# Confinement and repulsion in a two-electron silicon dot, inferred from its singlet–triplet spectrum

## Problem

A dot in a strained silicon layer is described by the following model. Two electrons move in the $xy$ plane, in the lowest subband of a single valley; other valleys and subbands are not part of the model. The magnetic field is zero, and no term acts on the spins. The in-plane effective mass $m$ is isotropic and has the assumed value 0.2 $m_e$. The Hamiltonian is

$$H=-\frac{\hbar^2}{2m}\left(\nabla_1^2+\nabla_2^2\right)+U,\qquad U=V(\mathbf r_1)+V(\mathbf r_2)+W(\mathbf r_1,\mathbf r_2). \tag{1}$$

The interaction is symmetric, $W(\mathbf r_1,\mathbf r_2)=W(\mathbf r_2,\mathbf r_1)$. The total potential $U$ is real and smooth, and it tends to $+\infty$ in every direction of the four-dimensional configuration space, so the spectrum is discrete. These statements are the **general premises**. The energies of the lowest singlet and the lowest triplet are $E_S$ and $E_T$, and $J=E_T-E_S$.

The **quadratic model** is the special case

$$V=\tfrac12 m\left(\omega_x^2x^2+\omega_y^2y^2\right),\qquad W=W_0-\tfrac12\kappa\,|\mathbf r_1-\mathbf r_2|^2, \tag{2}$$

with $\omega_x<\omega_y$ and $\kappa>0$. The second electron exerts the force $\kappa(\mathbf r_1-\mathbf r_2)$ on the first, so the interaction is repulsive. The parameters $\omega_x$, $\omega_y$, $\kappa$ and $W_0$ are unknown.

The following data were made for this exercise. Each excitation energy is counted from the ground state with the same number of electrons, and $E^{(N)}$ is the ground-state energy of $N$ electrons.

| Datum | Meaning | Value (meV) | Standard error (meV) |
|---|---|---|---|
| $e_1$ | lowest one-electron level odd in $x$ | 2.02 | 0.03 |
| $e_2$ | lowest one-electron level odd in $y$ | 3.18 | 0.03 |
| $e_3$ | lowest triplet, $J$ | 0.41 | 0.01 |
| $e_4$ | lowest triplet odd under reflection of both $y$ coordinates | 2.54 | 0.03 |
| $A$ | addition energy $E^{(2)}-2E^{(1)}$ | 5.52 | 0.05 |

The errors are independent, have zero mean and have the standard deviations $\sigma_1,\dots,\sigma_4,\sigma_A$ listed. They are to be propagated to first order.

1. Show from the general premises that the ground state is a singlet and that $J>0$.
2. Express $J$ through the ground-state wave function, and derive a bound on the separation of the electrons.
3. Solve the quadratic model and express the five data through its parameters.
4. Infer the parameters, and test whether the data are consistent with the model.
5. Derive the errors of the parameters. How firmly do the data place the model in the range where it confines both electrons?
6. Find the size of the pair. Determine how the results depend on the assumed mass and on a common calibration error of the energy scale with standard deviation 2 %.
7. In a second data set, also made for the exercise, the lowest triplet lies (0.12 ± 0.02) meV *below* the lowest singlet, and the other entries are unchanged. Can any choice of $V$ and $W$ reproduce this order?

## Solution

### 1. The ground state is a singlet

Since $H$ does not act on spin, its eigenstates can be taken as products of a spatial function and a spin function. The Pauli principle pairs a spatial function that is symmetric under the exchange $P:\mathbf r_1\leftrightarrow\mathbf r_2$ with the antisymmetric singlet. It pairs an antisymmetric spatial function with the symmetric triplet. We first find the lowest eigenfunction of $H$ among all spatial functions, with no symmetry imposed, and then determine its symmetry.

**The lowest eigenfunction has no node.** The operator $H$ is real, so its eigenfunctions can be chosen real. Let $\nabla$ be the gradient in all four coordinates, and let integrals run over the whole configuration space. By the variational principle the lowest eigenvalue $E_0$ is the minimum of

$$\mathcal E[\psi]=\int\left[\frac{\hbar^2}{2m}|\nabla\psi|^2+U\psi^2\right],\qquad \int\psi^2=1,$$

and every minimiser solves $H\psi=E_0\psi$.

Let $\psi$ be a real minimiser and put $\phi=|\psi|$. The two functions have the same square, and $|\nabla\phi|=|\nabla\psi|$ almost everywhere. Hence $\phi$ is a minimiser too. It is therefore a solution, smooth by elliptic regularity, of

$$\nabla^2\phi=q\,\phi,\qquad q=\frac{2m}{\hbar^2}(U-E_0).$$

On any ball, $q$ is bounded above by some constant $Q>0$, so that $(\nabla^2-Q)\phi=(q-Q)\phi\le0$. By Hopf's strong maximum principle, a non-negative function that obeys this inequality and vanishes at an interior point vanishes throughout the ball. The ball may be as large as we please, so a single zero would force $\phi\equiv0$, contrary to the normalisation. Thus $\psi$ has no zero and keeps one sign.

**The lowest level is not degenerate.** A degenerate level would contain two orthogonal real eigenfunctions. Each would keep one sign, so their overlap could not vanish. There is therefore a single normalised positive ground state $\psi_0$.

**It is symmetric.** Because $W$ is symmetric, $P$ commutes with $H$, and $P\psi_0$ is again a normalised positive ground state. Uniqueness gives $P\psi_0=\psi_0$. This function combines with the singlet, so $E_S=E_0$.

Every antisymmetric eigenfunction is orthogonal to $\psi_0$ and belongs to a higher level of the discrete spectrum. Therefore

$$\boxed{J=E_T-E_S>0.}$$

The proof uses neither the strength or sign of $W$ nor any spatial symmetry of $V$. It covers every anisotropy of the confinement that meets the general premises.

### 2. The splitting and the separation of the electrons

Since $\psi_0>0$, any spatial function can be written as $f\psi_0$, and it has the exchange symmetry of $f$. Using $H\psi_0=E_0\psi_0$ to eliminate $U$ gives

$$(H-E_0)(f\psi_0)=-\frac{\hbar^2}{2m}\left(\psi_0\nabla^2f+2\nabla\psi_0\cdot\nabla f\right)=-\frac{\hbar^2}{2m\,\psi_0}\nabla\cdot\left(\psi_0^2\nabla f\right).$$

Multiply by $f\psi_0$ and integrate by parts. There is no surface term if $f$ vanishes outside a bounded region, and the result extends by approximation to every state of finite energy. The variational principle among antisymmetric functions then reads

$$J=\min_{Pf=-f}\ \frac{\hbar^2}{2m}\,\frac{\int\psi_0^2\,|\nabla f|^2}{\int\psi_0^2\,f^2}. \tag{3}$$

The minimum is reached when $f\psi_0$ is the spatial function of the lowest triplet. A nonzero antisymmetric $f$ cannot be constant, so the numerator is positive, in agreement with part 1.

Take the trial function $f=x_1-x_2$, for which $|\nabla f|^2=2$. With $d_x^2=\langle(x_1-x_2)^2\rangle$ in the ground state, Eq. (3) gives $J\le\hbar^2/(md_x^2)$, or

$$d_x\le\frac{\hbar}{\sqrt{mJ}}. \tag{4}$$

The splitting thus limits the root-mean-square separation for any $V$ and $W$ that meet the general premises.

### 3. Spectrum of the quadratic model

Introduce the centre-of-mass coordinates $X=(x_1+x_2)/2$, $Y=(y_1+y_2)/2$ and the relative coordinates $\xi=x_1-x_2$, $\zeta=y_1-y_2$. The corresponding masses are $2m$ and $m/2$. With $x_1^2+x_2^2=2X^2+\xi^2/2$ and the same relation for $y$, the potentials (2) give

$$U=W_0+m\left(\omega_x^2X^2+\omega_y^2Y^2\right)+\frac m4\left(\Omega_x^2\xi^2+\Omega_y^2\zeta^2\right),$$

$$\Omega_x^2=\omega_x^2-\frac{2\kappa}{m},\qquad \Omega_y^2=\omega_y^2-\frac{2\kappa}{m}. \tag{5}$$

The general premises require $U\to+\infty$, which here means $\Omega_x^2>0$, or $\kappa<m\omega_x^2/2$. In this range there are four independent oscillators with positive frequencies, and the levels are

$$E=W_0+\hbar\omega_x\left(N_x+\tfrac12\right)+\hbar\omega_y\left(N_y+\tfrac12\right)+\hbar\Omega_x\left(n_x+\tfrac12\right)+\hbar\Omega_y\left(n_y+\tfrac12\right),$$

with non-negative integers $N_x,N_y,n_x,n_y$. Exchange reverses $\xi$ and $\zeta$ and leaves $X$ and $Y$ unchanged. States with even $n_x+n_y$ are therefore singlets, and states with odd $n_x+n_y$ are triplets. The ground state is

$$\psi_0\propto\exp\left[-\frac m\hbar\left(\omega_xX^2+\omega_yY^2\right)-\frac{m}{4\hbar}\left(\Omega_x\xi^2+\Omega_y\zeta^2\right)\right], \tag{6}$$

which is positive and symmetric, as part 1 requires.

Because $\Omega_x<\Omega_y$, the lowest triplet is $\xi\psi_0$, with excitation energy $\hbar\Omega_x$. The parity under reflection of both $y$ coordinates is $(-1)^{N_y+n_y}$. A triplet that is odd under this reflection either has $n_y$ odd, which costs at least $\hbar\Omega_y$, or has $N_y$ and $n_x$ odd, which costs at least $\hbar\omega_y+\hbar\Omega_x$. The first cost is the lower one, since $\Omega_y<\omega_y$.

A single electron has the frequencies $\omega_x$ and $\omega_y$, with $E^{(1)}=\hbar(\omega_x+\omega_y)/2$. The model therefore predicts

$$e_1=\hbar\omega_x,\qquad e_2=\hbar\omega_y,\qquad e_3=J=\hbar\Omega_x,\qquad e_4=\hbar\Omega_y,$$

$$A=W_0-\tfrac12\left(e_1+e_2-e_3-e_4\right). \tag{7}$$

### 4. Inversion

**A linear problem.** Define

$$a=(\hbar\omega_x)^2,\qquad b=(\hbar\omega_y)^2,\qquad k=\frac{2\hbar^2\kappa}{m},$$

and square the data: $z_i=e_i^2$, with standard errors $s_i=2e_i\sigma_i$. By Eq. (5) the model values of $(z_1,z_2,z_3,z_4)$ are $(a,\ b,\ a-k,\ b-k)$. Four data determine three parameters, and each axis supplies its own estimate of the repulsion:

$$k_x=z_1-z_3,\qquad k_y=z_2-z_4.$$

These estimates are independent, with variances $v_x=s_1^2+s_3^2$ and $v_y=s_2^2+s_4^2$. The data give (3.91 ± 0.12) meV² for $k_x$ and (3.66 ± 0.24) meV² for $k_y$. Their difference and its variance are

$$r=k_x-k_y=\sum_ic_iz_i,\qquad S=v_x+v_y=\sum_is_i^2,\qquad (c_1,c_2,c_3,c_4)=(1,-1,-1,1).$$

**Weighted least squares.** A set of four numbers $\hat z_i$ has the form $(a,b,a-k,b-k)$ precisely when $\sum_ic_i\hat z_i=0$. We minimise

$$\chi^2=\sum_i\frac{(\hat z_i-z_i)^2}{s_i^2}$$

under this constraint. With a Lagrange multiplier $2\nu$, stationarity gives $\hat z_i=z_i-\nu c_is_i^2$. The constraint then fixes $\nu=r/S$, so that

$$\hat z_i=z_i-c_is_i^2\,\frac rS,\qquad \chi^2_{\min}=\frac{r^2}{S}. \tag{8}$$

| $i$ | $z_i$ (meV²) | $s_i$ (meV²) | $\hat z_i$ (meV²) | $\hat e_i=\sqrt{\hat z_i}$ (meV) |
|---|---|---|---|---|
| 1 | 4.080 | 0.121 | 4.031 | 2.008 |
| 2 | 10.112 | 0.191 | 10.235 | 3.199 |
| 3 | 0.1681 | 0.0082 | 0.1683 | 0.410 |
| 4 | 6.452 | 0.152 | 6.373 | 2.524 |

**Consistency.** If the model holds, $r$ has zero mean and variance $S$ to first order, so $\chi^2_{\min}$ has the expectation value 1. Here $r$ is 0.25 meV² and $\sqrt S$ is 0.27 meV², which gives 0.85 for $\chi^2_{\min}$. The two estimates of the repulsion differ by less than one standard deviation of their difference. The data are consistent with an isotropic repulsion in an anisotropic well.

**Parameters.** The fitted values are $\hat a=\hat z_1$, $\hat b=\hat z_2$ and

$$\hat k=\hat z_1-\hat z_3=k_x-v_x\frac rS=\frac{v_yk_x+v_xk_y}{S}.$$

Thus $\hat k$ is the mean of the two estimates weighted by their inverse variances, 3.86 meV². The offset $W_0$ enters $A$ and none of the other data, so it can match $A$ without changing the fit. The physical parameters are

$$\hbar\omega_x=\hat e_1,\qquad \hbar\omega_y=\hat e_2,\qquad \kappa=\frac{m\hat k}{2\hbar^2},\qquad W_0=A+\tfrac12\left(\hat e_1+\hat e_2-\hat e_3-\hat e_4\right). \tag{9}$$

They satisfy $0<\hat k<\hat a<\hat b$, so the solution lies in the range used in part 3.

### 5. Propagation of the errors

**Covariance of the fitted values.** The weights in Eq. (8) may be held fixed, because their variation multiplies $r$, which is itself of first order in the errors. From $\operatorname{Cov}(z_i,r)=c_is_i^2$ and $\operatorname{Var}r=S$ we obtain

$$C_{ij}=\operatorname{Cov}(\hat z_i,\hat z_j)=s_i^2\delta_{ij}-2\,\frac{c_ic_js_i^2s_j^2}{S}+\frac{c_ic_js_i^2s_j^2}{S^2}\,S=s_i^2\delta_{ij}-\frac{c_ic_js_i^2s_j^2}{S}.$$

A function $F$ of the fitted values, with derivatives $g_i=\partial F/\partial\hat z_i$, then has the variance

$$\sigma_F^2=\sum_{i,j}g_iC_{ij}g_j=\sum_ig_i^2s_i^2-\frac1S\Big(\sum_ic_ig_is_i^2\Big)^2. \tag{10}$$

The first term is the variance for independent data. The second is the reduction gained from the constraint.

**Confinement energies.** For $F=\sqrt{\hat z_i}$, Eq. (10) gives $\sigma_F=\sqrt{C_{ii}}/(2\hat e_i)$. For the anisotropy $\eta=\omega_y/\omega_x=\sqrt{\hat z_2/\hat z_1}$ it gives

$$\left(\frac{\sigma_\eta}{\eta}\right)^2=\frac14\left(\frac{C_{11}}{\hat z_1^2}+\frac{C_{22}}{\hat z_2^2}-\frac{2C_{12}}{\hat z_1\hat z_2}\right),\qquad C_{12}=\frac{s_1^2s_2^2}{S}.$$

**Repulsion.** For $\hat k$ the derivatives are $g=(1,0,-1,0)$, so

$$\sigma_k^2=v_x-\frac{v_x^2}{S}=\frac{v_xv_y}{S},\qquad \frac{\sigma_\kappa}{\kappa}=\frac{\sigma_k}{\hat k}.$$

**Offset.** For $W_0$ in Eq. (9) the derivatives are $g=\tfrac14\left(1/\hat e_1,\ 1/\hat e_2,\ -1/\hat e_3,\ -1/\hat e_4\right)$. The independent variance $\sigma_A^2$ is added to the result of Eq. (10).

The inferred parameters of the model are:

| Parameter | Value | Standard error |
|---|---|---|
| $\hbar\omega_x$ (meV) | 2.008 | 0.027 |
| $\hbar\omega_y$ (meV) | 3.199 | 0.021 |
| $\eta=\omega_y/\omega_x$ | 1.594 | 0.019 |
| $\kappa$ (meV/nm²) | 0.00507 | 1.4 × 10⁻⁴ |
| $W_0$ (meV) | 6.66 | 0.06 |

**Distance from the limit of confinement.** The model confines both electrons when $J^2=a-k$ is positive. This difference is a small part of $a$: the ratio $\hat k/\hat a$ is 0.958. The splitting therefore responds strongly to either parameter when the other is held fixed:

$$\frac{\partial\ln J}{\partial\ln\omega_x}=\frac{a}{a-k},\qquad \frac{\partial\ln J}{\partial\ln\kappa}=-\frac{k}{2(a-k)}.$$

At the fitted point these derivatives are 23.9 and −11.5. The errors of $\hat a$ and $\hat k$, however, are correlated:

$$\operatorname{Cov}(\hat a,\hat k)=C_{11}-C_{13}=\frac{s_1^2v_y}{S}.$$

The correlation coefficient $\operatorname{Cov}(\hat a,\hat k)/(\sqrt{C_{11}}\,\sigma_k)$ is 0.997. In the variance of the difference, the covariance cancels most of the two separate variances:

$$\operatorname{Var}(\hat a-\hat k)=C_{11}+\sigma_k^2-2\operatorname{Cov}(\hat a,\hat k)=C_{33}=s_3^2\left(1-\frac{s_3^2}{S}\right).$$

Hence $\hat a-\hat k$ is (0.1683 ± 0.0082) meV², which is 20.5 standard errors above zero. Treating the two parameters as independent would give an error of 0.15 meV² and a distance of 1.1 standard errors. The table of parameters must therefore be accompanied by the covariance if $J$ and its error are to be recovered from it.

### 6. Size of the pair, mass and calibration

**Size.** By Eq. (6) the probability density of $\xi$ is proportional to $\exp(-m\Omega_x\xi^2/2\hbar)$, so

$$d_x^2=\frac{\hbar}{m\Omega_x}=\frac{\hbar^2}{mJ}.$$

The quadratic model reaches the bound (4), because its lowest triplet $\xi\psi_0$ is the trial function of part 2. Since $d_x\propto\hat z_3^{-1/4}$, the relative error is $\sqrt{C_{33}}/(4\hat z_3)$, and $d_x$ is (30.5 ± 0.4) nm. In the same well without repulsion, $\Omega_x$ would equal $\omega_x$ and the separation would be 13.8 nm. The repulsion stretches the pair along the soft axis by the factor $\sqrt{\omega_x/\Omega_x}$, which is 2.21.

If the quadratic form (2) is given up, the fit no longer applies, but Eq. (4) still does. With the datum $e_3$ it places an upper limit of 30.5 nm on $d_x$, with the relative error $\sigma_3/(2e_3)$, or 1.2 %.

**Mass.** The five data depend on $a$, $b$, $k$ and $W_0$. A change of $m$ at fixed $\omega_x$, $\omega_y$, $\kappa/m$ and $W_0$ leaves all of them unchanged, so these data cannot determine the mass. The inferred energies and $\eta$ are independent of the assumed value, whereas $\kappa\propto m$ and $d_x\propto m^{-1/2}$.

**Calibration.** Let all five energies and their quoted errors be multiplied by $1+\epsilon$, where $\epsilon$ is independent of the other errors and has zero mean and standard deviation $\sigma_\epsilon$. Then $z_i$, $s_i$ and $r$ acquire the factor $(1+\epsilon)^2$, and $S$ acquires $(1+\epsilon)^4$. By Eq. (8), $\chi^2_{\min}$ is unchanged, so the consistency test cannot detect this error.

A result $F$ that scales as $(1+\epsilon)^p$ has the total relative variance

$$\left(\frac{\sigma_{F,\mathrm{tot}}}{F}\right)^2=\left(\frac{\sigma_F}{F}\right)^2+p^2\sigma_\epsilon^2.$$

| Quantity | $p$ | Relative error from the fit (%) | Total relative error (%) |
|---|---|---|---|
| $\hbar\omega_x$ | 1 | 1.3 | 2.4 |
| $\hbar\omega_y$ | 1 | 0.7 | 2.1 |
| $W_0$ | 1 | 0.8 | 2.2 |
| $\kappa$ | 2 | 2.8 | 4.9 |
| $d_x$ | $-1/2$ | 1.2 | 1.6 |

The ratios $\eta$ and $\hat k/\hat a$ have $p=0$ and are unaffected. A positive scale factor also leaves the sign of $J$ unchanged.

### 7. The second data set

Here the datum $e_3'$ is negative; call its standard error $\sigma_3'$. Inserting its square into Eq. (8) gives 2.2 for $\chi^2_{\min}$. This number does not test the order of the levels, because squaring discards the sign. The parameters found in that way predict a triplet *above* the singlet.

The comparison has to be made with the energy itself. By part 1, every model that meets the general premises predicts $J>0$. The contribution of this one datum to the misfit therefore obeys

$$\frac{(J-e_3')^2}{\sigma_3'^2}>\left(\frac{e_3'}{\sigma_3'}\right)^2,$$

and the right-hand side is 36. Every such model misses the reading by more than 6 standard errors, whatever its anisotropy and whatever the form or strength of its repulsion.

**No admissible choice of $V$ and $W$ in Eq. (1) puts the triplet below the singlet.** If the second reading is correct, at least one of the general premises fails for that dot. The first data set, with its positive splitting, is reproduced within its errors by the parameters of part 5, and their ground state is the nodeless singlet of Eq. (6).

How close can the repulsion bring the triplet to the singlet? The figure shows the four excitation energies of the quadratic model against $k/a$, with $\hbar\omega_x$ and $\hbar\omega_y$ held at 2.008 and 3.199 meV, and the first data set placed at the fitted ratio 0.958. The splitting $J$ falls from $\hbar\omega_x$ and tends to zero only as $k/a\to1$, where the pair ceases to be confined, so it never reaches the second reading, 0.12 meV below zero.

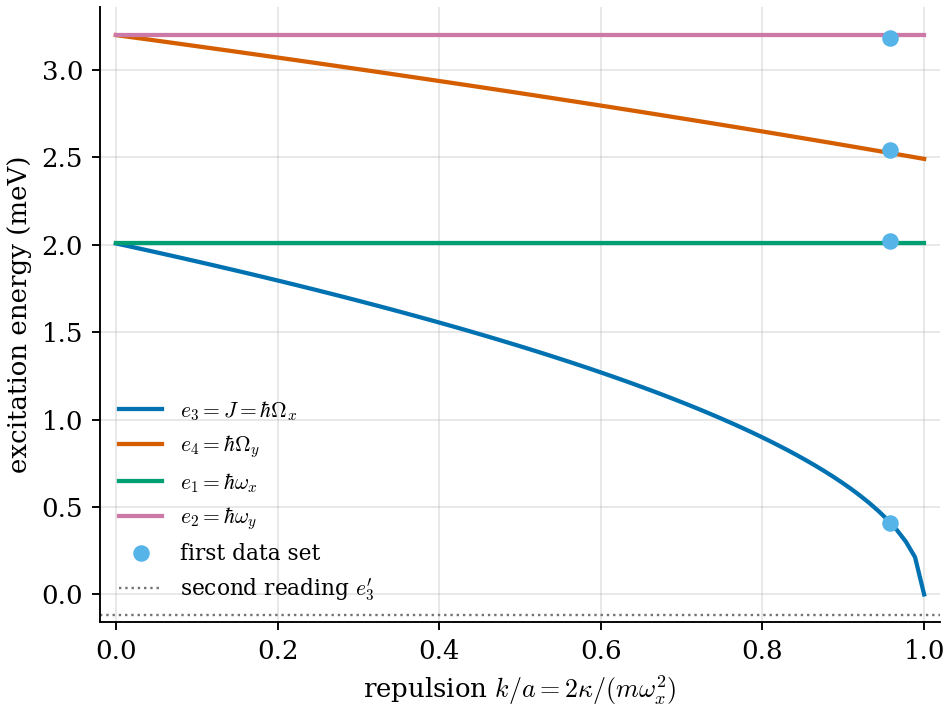

